# Yukawa and Helmholtz partial waves on a thin d shell

**Student:** I want screened Slater integrals for the Ni 3d shell in NiO. The interaction is $Ce^{-qs}/s$, with $s=|\mathbf r-\mathbf r'|$, $q>0$, $C=e_0^2/4\pi\varepsilon_0$ and elementary charge $e_0$. Why can't I multiply all the bare integrals by one screening factor?

**Lecturer:** Solve the smallest case. With $\gamma$ the angle between $\mathbf r$ and $\mathbf r'$, and $\rho$ the normalised radial probability density, define

$$\frac{e^{-qs}}{s}=\sum_{l=0}^\infty g_l(r,r')P_l(\cos\gamma),\qquad F^l=C\iint\rho(r)\rho(r')\,g_l(r,r')\,dr\,dr'.$$

By parity and the triangle rule, a product of two d harmonics contains the ranks 0, 2 and 4, so three integrals fix the interaction within the shell. Our model puts two d electrons on one sphere: $\rho=\delta(r-a)$, hence $F^l=Cg_l(a,a)$.

**Student:** Then they can touch, and the kernel diverges.

**Lecturer:** Its projections stay finite. Use Legendre orthogonality and change variable through $s^2=r^2+r'^2-2rr'\cos\gamma$. The Jacobian cancels $1/s$:

$$g_l=\frac{2l+1}{2rr'}\int_{|r-r'|}^{r+r'}e^{-qs}\,P_l\!\left(\frac{r^2+r'^2-s^2}{2rr'}\right)ds.$$

On the sphere, put $s=2au$, $y=qa$ and $E_a=C/a$:

$$F^l=(2l+1)E_a\int_0^1e^{-2yu}P_l(1-2u^2)\,du.\tag{1}$$

For $l=0,2,4$, repeated integration by parts gives

$$F^l=(2l+1)E_a\,\frac{p_l(y)\left[p_l(-y)-e^{-2y}p_l(y)\right]}{2y},\tag{2}$$

where

$$p_0=1,\qquad p_2=1+\frac3y+\frac3{y^2},\qquad p_4=1+\frac{10}y+\frac{45}{y^2}+\frac{105}{y^3}+\frac{105}{y^4}.$$

**Student:** Why should that factorise?

**Lecturer:** The factors are modified spherical Bessel functions. Take the convention

$$i_l(x)=\sqrt{\frac{\pi}{2x}}\,I_{l+1/2}(x),\qquad k_l(x)=\sqrt{\frac{2}{\pi x}}\,K_{l+1/2}(x),$$

so that $k_0=e^{-x}/x$. For our three even orders,

$$i_l(x)=\frac{e^xp_l(-x)-e^{-x}p_l(x)}{2x},\qquad k_l(x)=\frac{e^{-x}p_l(x)}{x}.$$

Equation (2) therefore reads $F^l=(2l+1)\,Cq\,i_l(qa)\,k_l(qa)$.

**Student:** Three orders at one radius don't prove a general formula.

**Lecturer:** Then use the differential equation. The kernel $G=e^{-qs}/s$ is the decaying solution of $(\nabla^2-q^2)G=-4\pi\delta(\mathbf r-\mathbf r')$. Completeness of the Legendre polynomials turns this into

$$\frac1{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial g_l}{\partial r}\right)-\left[\frac{l(l+1)}{r^2}+q^2\right]g_l=-\frac{2l+1}{r^2}\,\delta(r-r').$$

Let $r_<$ and $r_>$ be the smaller and larger radius. Regularity at the origin, decay at infinity and continuity at $r=r'$ require $g_l=A_l\,i_l(qr_<)k_l(qr_>)$. Integration across $r=r'$ shows that the slope jumps by $-(2l+1)/r'^2$.

The homogeneous equation makes $x^2(i_lk_l'-i_l'k_l)$ constant. The small-$x$ forms

$$i_l\sim\frac{x^l}{(2l+1)!!},\qquad k_l\sim\frac{(2l-1)!!}{x^{l+1}},$$

with $(-1)!!=1$, fix that constant at $-1$. The jump is thus $-A_l/(qr'^2)$, which gives $A_l=(2l+1)q$. For $r\ne r'$,

$$\boxed{\frac{e^{-qs}}{s}=q\sum_{l=0}^\infty(2l+1)\,i_l(qr_<)\,k_l(qr_>)\,P_l(\cos\gamma).}\tag{3}$$

Each coefficient is continuous at $r=r'=a$, where it reproduces the model.

**Student:** An oscillating kernel has no exponential decay to select the outer solution.

**Lecturer:** Require outgoing waves, with time dependence $e^{-i\omega t}$ and wavenumber $\kappa>0$. Replace $q^2$ by $-\kappa^2$ in the radial equation. The inner solution is the spherical Bessel function $j_l$, and the outer one is the Hankel function $h_l^{(1)}$, with $h_0^{(1)}=-ie^{ix}/x$. Their Wronskian is $j_lh_l^{(1)\prime}-j_l'h_l^{(1)}=i/x^2$. The same jump now demands $iA_l/\kappa=-(2l+1)$, so for $r\ne r'$

$$\boxed{\frac{e^{i\kappa s}}{s}=i\kappa\sum_{l=0}^\infty(2l+1)\,j_l(\kappa r_<)\,h_l^{(1)}(\kappa r_>)\,P_l(\cos\gamma).}\tag{4}$$

Check it on the sphere. With $q=-i\kappa$, the integral in (1) for $l=0$ is $e^{i\kappa a}\sin(\kappa a)/(\kappa a)$, which equals $i\kappa a\,j_0(\kappa a)h_0^{(1)}(\kappa a)$.

**Student:** Both prefactors vanish as $q$ and $\kappa$ go to zero. Haven't you lost the Coulomb interaction?

**Lecturer:** The outer functions diverge and compensate. At small $x$, $j_l\sim i_l$ and $h_l^{(1)}\sim-ik_l$. At fixed radii, each coefficient in (3) and (4) therefore tends to $r_<^l/r_>^{l+1}$, which gives Laplace's expansion:

$$\frac1s=\sum_{l=0}^\infty\frac{r_<^l}{r_>^{l+1}}P_l(\cos\gamma).$$

On our sphere $r_<=r_>$, so all three bare integrals equal $E_a$.

**Student:** Now give me numbers.

**Lecturer:** For the model 3d shell, assume a radius $a$ = 0.5 Å and a screening wavenumber $q$ = 1.5 Å⁻¹. Then $y$ = 0.750 and $E_a$ = 28.80 eV. The values of $F^l$ are:

| $l$ | Quadrature of (1), eV | Closed form (2), eV | General formula (3), eV |
|---|---|---|---|
| 0 | 14.92 | 14.92 | 14.92 |
| 2 | 27.43 | 27.43 | 27.43 |
| 4 | 28.39 | 28.39 | 28.39 |

**Student:** So $F^4$ comes out largest and $F^0$ smallest. Am I to believe that of NiO?

**Lecturer:** These numbers belong to the thin-shell model, whose bare integrals are equal, so the ordering measures how much each is screened. In $e^{-qs}/s=1/s-q+q^2s/2-\dots$, the term linear in $q$ is independent of angle and enters $l=0$ alone. Expanding (1) gives

$$\frac{F^0}{E_a}=1-y+O(y^2),\qquad\frac{F^2}{E_a}=1-\frac{2y^2}{21}+O(y^4),\qquad\frac{F^4}{E_a}=1-\frac{2y^2}{77}+O(y^4).$$

At our parameters, the closed form (2) lowers $F^0$ by 48.2 %, $F^2$ by 4.74 % and $F^4$ by 1.42 %. No single screening factor reproduces all three.

How strong must the screening be before each integral feels it? The plot shows $F^l=(2l+1)\,Cq\,i_l(qa)\,k_l(qa)$ against $q$ on a logarithmic axis, at the fixed radius $a$ = 0.5 Å and with our assumed $q$ = 1.5 Å⁻¹ marked. All three start from the bare value $E_a$ = 28.80 eV, but $F^0$ falls first, while $F^2$ and $F^4$ stay close to $E_a$ until $qa$ is of order one, with $F^4$ holding out longest.

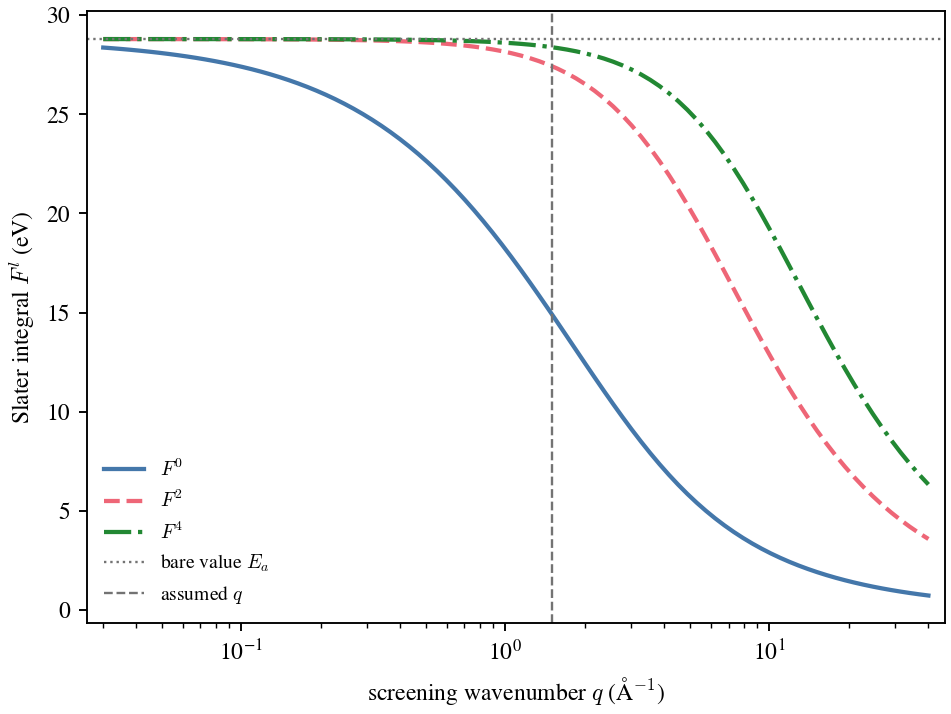

